# LDA+U as the static Hartree–Fock limit: the Liechtenstein and Dudarev forms

## The model

**Student:** The LDA+U correction depends on a $5\times5$ occupation matrix, whereas the impurity problem of dynamical mean-field theory (DMFT) has a four-index interaction and a frequency-dependent self-energy. Which premises lead from one to the other?

**Lecturer:** There are three. The self-energy is taken in the static Hartree–Fock form, the double counting is taken in the fully localized limit (FLL), and the energy is averaged over the orbitals. The first two give the Liechtenstein functional, and the third reduces it to the Dudarev functional.

They act on the following model. Each correlated site carries a d shell of five fixed orbitals $R(r)Y_a(\Omega)$, with a common real, normalized radial function and any orthonormal basis $Y_a$ of the $l=2$ harmonics. Orbitals on different sites are orthogonal. The temperature is zero, the spins are collinear, and there is neither spin–orbit coupling nor pairing. Two electrons in the shell interact through an instantaneous, real, spin-independent kernel $w(\mathbf r,\mathbf r')$, symmetric in its arguments and unchanged by a common rotation about the site. With $f^\dagger_{a\sigma}$ creating an electron of spin $\sigma$ in orbital $a$,

$$H_{\rm int}=\frac12\sum_{abcd}\sum_{\sigma\sigma'}V_{abcd}\,f^\dagger_{a\sigma}f^\dagger_{b\sigma'}f_{d\sigma'}f_{c\sigma}.\tag{1}$$

In $V_{abcd}=\langle ab|w|cd\rangle$ the first electron goes from $c$ to $a$ and the second from $d$ to $b$. The symmetry of $w$ gives $V_{abcd}=V_{badc}$.

**Student:** You have not said that $w$ is the bare Coulomb kernel. Can you still reduce $V$ to Slater integrals?

**Lecturer:** Rotational invariance suffices. The kernel depends on $r$, $r'$ and the angle $\gamma$ between the two directions, so it has a Legendre expansion $w=\sum_k w_k(r,r')P_k(\cos\gamma)$. Define $F^k$ as the integral of $w_k$ with the weight $r^2R(r)^2\,r'^2R(r')^2$. Then

$$V_{abcd}=\sum_kF^k\iint Y_a^*(\Omega)Y_b^*(\Omega')P_k(\cos\gamma)Y_c(\Omega)Y_d(\Omega')\,d\Omega\,d\Omega'.\tag{2}$$

The product $Y_a^*Y_c$ has even parity and contains angular momenta up to 4, which leaves $k=0,2,4$. The three numbers $F^0$, $F^2$ and $F^4$ therefore fix the interaction.

## The static self-energy

**Student:** Equation (1) contains four operators. How does its expectation value become a function of one-particle occupations?

**Lecturer:** Through the first premise, that the state is a Slater determinant. Define

$$n^\sigma_{ca}=\langle f^\dagger_{a\sigma}f_{c\sigma}\rangle,\qquad N_\sigma=\mathrm{Tr}\,n^\sigma,\qquad N=N_\uparrow+N_\downarrow.$$

For a determinant with collinear spins, Wick's theorem gives

$$\langle f^\dagger_{a\sigma}f^\dagger_{b\sigma'}f_{d\sigma'}f_{c\sigma}\rangle=n^\sigma_{ca}n^{\sigma'}_{db}-\delta_{\sigma\sigma'}\,n^\sigma_{da}n^\sigma_{cb}.$$

Insert this in (1) and interchange the summation indices $c$ and $d$ in the second term. With $-\sigma$ denoting the opposite spin,

$$E_{\rm HF}=\frac12\sum_\sigma\sum_{abcd}\left[V_{abcd}\,n^\sigma_{ca}n^{-\sigma}_{db}+(V_{abcd}-V_{abdc})\,n^\sigma_{ca}n^\sigma_{db}\right].\tag{3}$$

The Hartree–Fock self-energy is the derivative of this energy. Each term has two factors of $n$, and they contribute equally because $V_{abcd}=V_{badc}$, so the factor $1/2$ cancels:

$$\Sigma^\sigma_{ac}=\frac{\partial E_{\rm HF}}{\partial n^\sigma_{ca}}=\sum_{bd}\left[V_{abcd}\,(n^\uparrow+n^\downarrow)_{db}-V_{abdc}\,n^\sigma_{db}\right].\tag{4}$$

**Student:** You called a derivative a self-energy. In DMFT the self-energy is defined by the impurity Dyson equation. Why should the two be related?

**Lecturer:** Expand that equation at large complex frequency $z$. For each spin it reads $G^{-1}(z)=z-h-\Delta(z)-\Sigma(z)$, where $h$ is the matrix of impurity levels and the hybridization $\Delta(z)$ with the bath is taken to decay as $1/z$. The coefficient of $1/z^2$ in $G$ is thus $h+\Sigma(\infty)$. The equation of motion gives the same coefficient as $\langle\{[f_{a\sigma},H],f^\dagger_{c\sigma}\}\rangle$, with $H$ the full impurity Hamiltonian. Its one-particle part contributes $h_{ac}$, and the interaction contributes through

$$[f_{a\sigma},H_{\rm int}]=\sum_{bc'd}\sum_{\sigma'}V_{abc'd}\,f^\dagger_{b\sigma'}f_{d\sigma'}f_{c'\sigma}.$$

In the anticommutator, $f^\dagger_{c\sigma}$ removes either $f_{c'\sigma}$, with a plus sign, or $f_{d\sigma'}$, with a minus sign and $\sigma'=\sigma$. These are the two terms of (4). No factorization was used here, so $\Sigma(\infty)$ has the form (4) in the interacting state too, with the occupations of that state.

The first premise can now be stated for the impurity: replace $\Sigma(z)$ by its limit (4) at all frequencies. The problem becomes quadratic, its ground state is a determinant, and $n^\sigma$ is computed self-consistently from that determinant.

## The parameters U and J

**Student:** So far there are three Slater integrals and no $U$ or $J$. What defines those two?

**Lecturer:** They are defined by mean pair energies, which follow from two sum rules. Both use the addition theorem

$$\sum_bY_b(\Omega)Y_b^*(\Omega')=\frac5{4\pi}P_2(\cos\gamma).$$

For the direct sum $\sum_bV_{abcb}$, both factors $Y_b$ in (2) have the argument $\Omega'$, and they add up to the constant $5/4\pi$. The integral of $P_k$ over $\Omega'$ is $4\pi\delta_{k0}$, so the sum is $5F^0\delta_{ac}$.

For the exchange sum $\sum_bV_{abbc}$, the two factors have different arguments and leave $(5/4\pi)P_2P_k$ under the integral. The Funk–Hecke formula for a function $g$ of $\cos\gamma$ is

$$\int g(\cos\gamma)Y_c(\Omega')\,d\Omega'=2\pi Y_c(\Omega)\int_{-1}^1g(x)P_2(x)\,dx.$$

The coefficient of $F^k\delta_{ac}$ is therefore $\frac52\int_{-1}^1P_2^2P_k\,dx$. The integral equals $2/5$ for $k=0$ and $4/35$ for both $k=2$ and $k=4$. Hence

$$\sum_bV_{abcb}=5F^0\delta_{ac},\qquad\sum_bV_{abbc}=\left[F^0+\tfrac27(F^2+F^4)\right]\delta_{ac}.\tag{5}$$

Two electrons of opposite spin in orbitals $a$ and $b$ have the energy $V_{abab}$, and $U$ is its mean over the 25 choices. Two electrons of equal spin have the energy $V_{abab}-V_{abba}$, and $U-J$ is its mean over the 20 choices with $a\ne b$.

**Student:** Your sum rules include $a=b$, which the Pauli principle forbids for equal spins. Are you counting a self-interaction?

**Lecturer:** For $a=b$ the direct and exchange integrals coincide, so those terms cancel and may be kept in the sum. Taking traces in (5),

$$U=\frac{25F^0}{25},\qquad U-J=\frac{25F^0-5F^0-\frac{10}7(F^2+F^4)}{20},$$

that is,

$$U=F^0,\qquad J=\frac{F^2+F^4}{14}.\tag{6}$$

The two sums in (5) become $5U\delta_{ac}$ and $(U+4J)\delta_{ac}$. Since $U$ and $J$ come from traces, they do not depend on the orbital basis.

## Double counting and the Liechtenstein functional

**Student:** The local spin-density approximation (LSDA) already contains Hartree, exchange and correlation energies for these electrons. Adding (3) counts their interaction twice. What do you subtract?

**Lecturer:** That is the second premise. We assume that the LSDA energy contains the mean interaction energy of a fully localized shell, one whose orbitals are each filled or empty. Take all such determinants with given integers $N_\uparrow$ and $N_\downarrow$. Each has $N_\uparrow N_\downarrow$ pairs of opposite spin and $N_\sigma(N_\sigma-1)/2$ pairs of spin $\sigma$. Across the set, every orbital pair of a given kind occurs equally often, so the mean energy is

$$E_{\rm dc}=UN_\uparrow N_\downarrow+\frac{U-J}2\sum_\sigma N_\sigma(N_\sigma-1).\tag{7}$$

Using $N(N-1)=2N_\uparrow N_\downarrow+\sum_\sigma N_\sigma(N_\sigma-1)$, this is also

$$E_{\rm dc}=\frac U2N(N-1)-\frac J2\sum_\sigma N_\sigma(N_\sigma-1).$$

The FLL premise includes using this polynomial at noninteger $N_\sigma$. Since $\partial N_\sigma/\partial n^\sigma_{ca}=\delta_{ac}$, its potential is the unit matrix times

$$v^\sigma_{\rm dc}=UN_{-\sigma}+(U-J)\left(N_\sigma-\tfrac12\right)=U\left(N-\tfrac12\right)-J\left(N_\sigma-\tfrac12\right).\tag{8}$$

**Student:** Then (7) is assumed, and it is not derived from the LSDA. How much of the result depends on that assumption?

**Lecturer:** Any double counting that is a function of $N_\uparrow$ and $N_\downarrow$ gives a multiple of the unit matrix for each spin. At given occupations it sets the position of the five levels of that spin as a group, and it drops out of the differences between them.

Now embed the impurity. With $H^\sigma_{\rm KS}$ the LSDA Kohn–Sham Hamiltonian, the lattice Green function of the combined scheme is defined by

$$G^\sigma_{\rm lat}(z)=\Big[z-H^\sigma_{\rm KS}-\sum_{\rm sites}\sum_{ac}|a\rangle\left(\Sigma^\sigma_{ac}(z)-v^\sigma_{\rm dc}\delta_{ac}\right)\langle c|\Big]^{-1}.$$

DMFT self-consistency equates its on-site block with the impurity Green function. With the static self-energy (4), $G^\sigma_{\rm lat}$ is the resolvent of the one-particle Hamiltonian

$$H^\sigma=H^\sigma_{\rm KS}+\sum_{\rm sites}\sum_{ac}|a\rangle v^\sigma_{ac}\langle c|,\qquad v^\sigma_{ac}=\Sigma^\sigma_{ac}-v^\sigma_{\rm dc}\delta_{ac}.\tag{9}$$

**Student:** The bath has disappeared. Do we no longer have to solve an impurity problem?

**Lecturer:** The self-energy (4) depends on the impurity through its occupation matrix alone, and self-consistency makes that matrix equal to the lattice one. We can therefore compute it from the occupied eigenstates $\psi_{\nu\sigma}$ of (9):

$$n^\sigma_{ca}=\sum_{\nu\ \rm occ}\langle c|\psi_{\nu\sigma}\rangle\langle\psi_{\nu\sigma}|a\rangle.\tag{10}$$

These equations are the stationarity conditions of

$$E=E_{\rm LSDA}[\rho_\uparrow,\rho_\downarrow]+\sum_{\rm sites}E_{\rm L},\qquad E_{\rm L}=E_{\rm HF}-E_{\rm dc},\tag{11}$$

where $\rho_\sigma$ are the spin densities. To see it, vary $\langle\psi_{\nu\sigma}|$ under the constraint of orthonormality. The LSDA term gives $H^\sigma_{\rm KS}|\psi_{\nu\sigma}\rangle$. By (10), the variation of $n^\sigma_{ca}$ gives $|a\rangle\langle c|\psi_{\nu\sigma}\rangle$, which the chain rule multiplies by $\partial E_{\rm L}/\partial n^\sigma_{ca}=v^\sigma_{ac}$. The sum is $H^\sigma|\psi_{\nu\sigma}\rangle$. Equation (11), with (3), (6) and (7), is the Liechtenstein functional.

## The spherical average

**Student:** The Dudarev form is supposed to follow by spherical averaging. But $w$ is already rotationally invariant, so rotating the whole state leaves (3) unchanged. What is left to average?

**Lecturer:** The dependence of the pair energy on which orbitals are occupied. To define the average, diagonalize each Hermitian matrix $n^\sigma$, with eigenvalues $p_{i\sigma}$ and eigenvectors $|i\sigma\rangle$, the natural orbitals. The two spins may have different natural orbitals. Write $D$ for the direct integral of two such orbitals and $X$ for their exchange integral. Then (3) reads

$$E_{\rm HF}=\sum_{ij}p_{i\uparrow}p_{j\downarrow}D^{\uparrow\downarrow}_{ij}+\frac12\sum_\sigma\sum_{i\ne j}p_{i\sigma}p_{j\sigma}\left(D^{\sigma\sigma}_{ij}-X^{\sigma\sigma}_{ij}\right).$$

The third premise replaces this by its mean over all ways of assigning the five eigenvalues to the five natural orbitals, independently for each spin. That is what spherical averaging means here.

Under these permutations, the mean of $p_{i\uparrow}p_{j\downarrow}$ is $N_\uparrow N_\downarrow/25$. For equal spins and $i\ne j$, the mean of $p_{i\sigma}p_{j\sigma}$ is

$$\frac1{20}\sum_{i\ne j}p_{i\sigma}p_{j\sigma}=\frac{N_\sigma^2-\mathrm{Tr}(n^\sigma n^\sigma)}{20}.$$

Neither mean depends on $i$ or $j$, so the integrals can be summed separately. The sum of $D^{\uparrow\downarrow}_{ij}$ is the trace of $w$ over the product of two orbital spaces, which is $25U$ whichever basis is used in each factor. The sum of $D^{\sigma\sigma}_{ij}-X^{\sigma\sigma}_{ij}$ is $20(U-J)$. Therefore

$$\overline E_{\rm HF}=UN_\uparrow N_\downarrow+\frac{U-J}2\sum_\sigma\left[N_\sigma^2-\mathrm{Tr}(n^\sigma n^\sigma)\right].\tag{12}$$

Subtract (7). The opposite-spin terms cancel, as do the terms in $N_\sigma^2$, and the term linear in $N_\sigma=\mathrm{Tr}\,n^\sigma$ remains:

$$\boxed{E_{\rm D}=\frac{U-J}2\sum_\sigma\mathrm{Tr}\left(n^\sigma-n^\sigma n^\sigma\right)=\frac{U-J}2\sum_{i\sigma}p_{i\sigma}(1-p_{i\sigma}).}\tag{13}$$

This is the Dudarev correction, which replaces $E_{\rm L}$ in (11).

**Student:** We assumed a determinant, whose occupations are 0 or 1. Does (13) not vanish identically?

**Lecturer:** The determinant belongs to the whole crystal, and $n^\sigma$ is its projection on five orbitals. By (10), $p_{i\sigma}=\sum_{\nu\ \rm occ}|\langle i\sigma|\psi_{\nu\sigma}\rangle|^2$. This lies between 0 and 1, and it is fractional when the orbital has weight in both occupied and empty bands. For $U>J$, (13) is thus nonnegative and vanishes when every $p_{i\sigma}$ is 0 or 1.

**Student:** What has the average removed from the Liechtenstein energy?

**Lecturer:** A term linear in $F^2$ and $F^4$. The $k=0$ part of (2) is $F^0\delta_{ac}\delta_{bd}$, which gives every allowed pair the same energy and is unaffected by the average. Thus $E_{\rm L}-E_{\rm D}$ is independent of $U$ at fixed occupations, and it vanishes for $F^2=F^4=0$. It also vanishes when each $n^\sigma$ is a multiple of the unit matrix, because the permutations then change nothing.

## The potential and the splitting

**Student:** If (13) vanishes for integer occupations, how can it separate filled from empty levels?

**Lecturer:** The levels depend on its slope. Since $\partial\,\mathrm{Tr}(nn)/\partial n_{ca}=2n_{ac}$,

$$\boxed{v^\sigma_{{\rm D},ac}=\frac{\partial E_{\rm D}}{\partial n^\sigma_{ca}}=(U-J)\left(\tfrac12\delta_{ac}-n^\sigma_{ac}\right).}\tag{14}$$

This matrix is diagonal in the natural orbitals, with eigenvalues $(U-J)(\frac12-p_{i\sigma})$. A filled orbital is shifted by $-(U-J)/2$ and an empty one by $+(U-J)/2$, so

$$v_{\rm D}(p=0)-v_{\rm D}(p=1)=U-J.\tag{15}$$

The same result follows by counting partners. The derivative of (12) is $UN_{-\sigma}+(U-J)(N_\sigma-p_{i\sigma})$. An electron in a filled orbital has $N_\sigma-1$ partners of its own spin, whereas an electron added to an empty orbital has $N_\sigma$. The double-counting potential (8) lies halfway between these two levels.

**Student:** Take a half-filled shell with five up electrons and no down electron. Equations (4) and (5) put the filled level at $4(U-J)$ and the empty one at $5U$. Their difference is $U+4J$, which seems to contradict (15).

**Lecturer:** That is the splitting of $\Sigma$, before the subtraction. By (8),

$$v^\downarrow_{\rm dc}-v^\uparrow_{\rm dc}=J(N_\uparrow-N_\downarrow),$$

which is $5J$ in your example. The second premise assigns this much spin splitting to $H_{\rm KS}$. The added potential supplies the remainder, $U+4J-5J=U-J$.

**Student:** May I then call $U-J$ the band gap?

**Lecturer:** Equation (15) concerns the added potential, while the bands are eigenvalues of the whole of (9). At fixed $H_{\rm KS}$ and fixed occupations, first-order perturbation theory shifts a nondegenerate band state by

$$(U-J)\sum_{\rm sites}\sum_i|\langle i\sigma|\psi_{\nu\sigma}\rangle|^2\left(\tfrac12-p_{i\sigma}\right).$$

The separation of two states grows by $U-J$ when the lower lies wholly in filled orbitals and the upper wholly in empty ones. A state with no weight in the shells has no first-order shift.

The range of validity is set by the premises. Equation (11) holds for fixed orthonormal d orbitals, an instantaneous rotationally invariant interaction and collinear spins at zero temperature, with the Hartree–Fock self-energy and FLL double counting. Equations (13) to (15) require the spherical average in addition.

## Numerical illustration: a Ni site in NiO

**Student:** What do the two forms give for NiO with $U$ = 8 eV and $J$ = 0.95 eV? Those two numbers cannot fix three Slater integrals.

**Lecturer:** We assume the ratio $F^4/F^2$ = 0.625. Equation (6) then gives $F^0$ = 8 eV, $F^2$ = 8.18 eV and $F^4$ = 5.12 eV.

We also assume a cubic site with an ionic $d^8$ occupation. All five up orbitals and the three down $t_{2g}$ orbitals are filled, and the two down $e_g$ orbitals are empty. Thus $N_\uparrow=5$ and $N_\downarrow=3$. We evaluate both potentials at these fixed occupations, so the results belong to this model of the site.

The Dudarev form gives $E_{\rm D}=0$ and a splitting $U-J$ = 7.05 eV.

**Student:** The Liechtenstein form needs the four-index interaction. Which elements enter?

**Lecturer:** Three suffice. The occupations have cubic symmetry, so by Schur's lemma $\Sigma^\sigma$ has one value on $e_g$ and one on $t_{2g}$. Take the $e_g$ orbitals $\theta=Y_{20}$ and $\epsilon=(Y_{22}+Y_{2,-2})/\sqrt2$. In (2), write $P_k=\sum_qC_{kq}(\Omega)C^*_{kq}(\Omega')$ with $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. The required angular integrals $c^k(m,m')=\int Y^*_{2m}C_{k,m-m'}Y_{2m'}\,d\Omega$ are:

| $k$ | $c^k(0,0)$ | $c^k(2,2)$ | $c^k(2,0)^2$ |
|---|---|---|---|
| 0 | $1$ | $1$ | $0$ |
| 2 | $2/7$ | $-2/7$ | $4/49$ |
| 4 | $2/7$ | $1/21$ | $5/147$ |

The density $\theta^2$ selects $q=0$, while the product $\theta\epsilon$ selects $q=\pm2$, each with weight $1/2$. Hence

$$V_{\theta\theta\theta\theta}=\sum_kF^kc^k(0,0)^2=F^0+\tfrac4{49}F^2+\tfrac4{49}F^4,$$

$$V_{\theta\epsilon\theta\epsilon}=\sum_kF^kc^k(0,0)c^k(2,2)=F^0-\tfrac4{49}F^2+\tfrac2{147}F^4,$$

$$V_{\theta\epsilon\epsilon\theta}=\sum_kF^kc^k(2,0)^2=\tfrac4{49}F^2+\tfrac5{147}F^4.$$

Comparing with (6), we can write

$$V_{\theta\epsilon\theta\epsilon}-V_{\theta\epsilon\epsilon\theta}=U-J-\kappa,\qquad\kappa=\frac{9F^2-5F^4}{98},$$

$$V_{\theta\theta\theta\theta}+V_{\theta\epsilon\theta\epsilon}=2U+\eta,\qquad\eta=\frac{2F^4}{21}.$$

Here $\kappa$ = 0.491 eV and $\eta$ = 0.487 eV.

For a full shell, (4) and (5) give $\Sigma=10U-(U+4J)=9U-4J$. Since $\Sigma$ is linear in $n$, we subtract the contribution of the two missing down electrons. For a down electron in $\theta$ that contribution is $U-J-\kappa$, and for an up electron in $\theta$ it is $2U+\eta$:

$$\Sigma^\downarrow_{e_g}=8U-3J+\kappa,\qquad\Sigma^\uparrow_{e_g}=7U-4J-\eta.$$

**Student:** None of your three integrals contains a $t_{2g}$ orbital. How do you get those levels?

**Lecturer:** From the trace. Equations (4) and (5) give

$$2\Sigma^\sigma_{e_g}+3\Sigma^\sigma_{t_{2g}}=5UN-(U+4J)N_\sigma,$$

which is $37U-12J$ for down spin and $35U-20J$ for up spin. Therefore

$$\Sigma^\downarrow_{t_{2g}}=7U-2J-\tfrac23\kappa,\qquad\Sigma^\uparrow_{t_{2g}}=7U-4J+\tfrac23\eta.$$

Subtracting $v^\downarrow_{\rm dc}=(15U-5J)/2$ and $v^\uparrow_{\rm dc}=(15U-9J)/2$, from (8), gives the added potentials:

| Orbitals | Occupation | Dudarev (eV) | Liechtenstein | Liechtenstein (eV) |
|---|---|---|---|---|
| $e_g\uparrow$ | 1 | -3.525 | $-\frac12(U-J)-\eta$ | -4.012 |
| $t_{2g}\uparrow$ | 1 | -3.525 | $-\frac12(U-J)+\frac23\eta$ | -3.200 |
| $t_{2g}\downarrow$ | 1 | -3.525 | $-\frac12(U-J)-\frac23\kappa$ | -3.852 |
| $e_g\downarrow$ | 0 | 3.525 | $\frac12(U-J)+\kappa$ | 4.016 |

For each spin, the terms in $\kappa$ or $\eta$ cancel in the mean over the five orbitals, so the two forms give the same mean shift.

The three filled Liechtenstein levels fan out from $-U/2$ as $J$ grows, whereas the Dudarev form keeps all filled orbitals on one line. The curves are the added potentials of the table at fixed $d^8$ occupations, with $U$ = 8 eV and $F^4/F^2$ = 0.625. The two Dudarev levels approach each other as $\pm(U-J)/2$, but the Liechtenstein $e_g$ levels hardly move, because $\kappa/J$ = 0.52 and $\eta/J$ = 0.51 are both close to $1/2$.

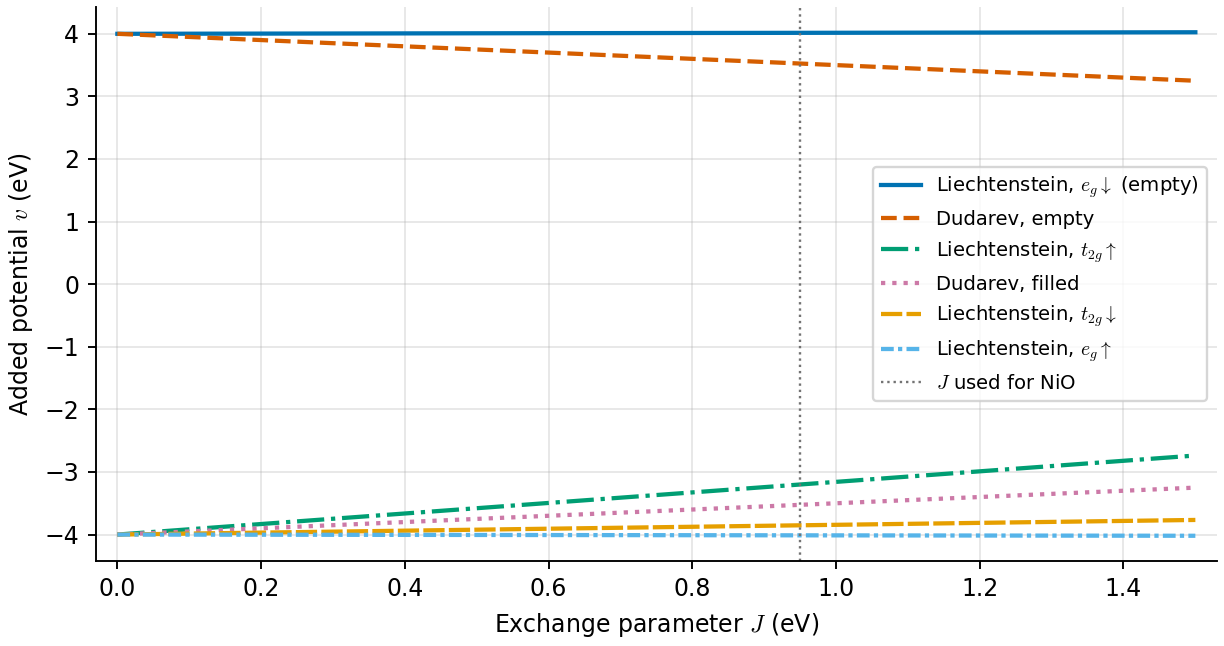

**Student:** The occupations are integers. Does the Liechtenstein energy correction vanish too?

**Lecturer:** It equals $-\kappa$. Expanding the quadratic form (3) about the full shell gives the full-shell energy, minus $2(9U-4J)$, plus the pair energy of the two holes. That pair energy is $U-J-\kappa$ for the $e_g$ pair, and $U-J$ in the mean over all pairs that defines $E_{\rm dc}$.

For this model of the Ni site, the Liechtenstein form thus gives $E_{\rm L}$ = −0.491 eV and splits the empty and filled down orbitals by $U-J+\frac53\kappa$ = 7.87 eV. The spherical average removes the energy $-\kappa$ and the contribution $\frac53\kappa$ = 0.82 eV to the splitting, leaving $E_{\rm D}=0$ and the Dudarev splitting $U-J$ = 7.05 eV.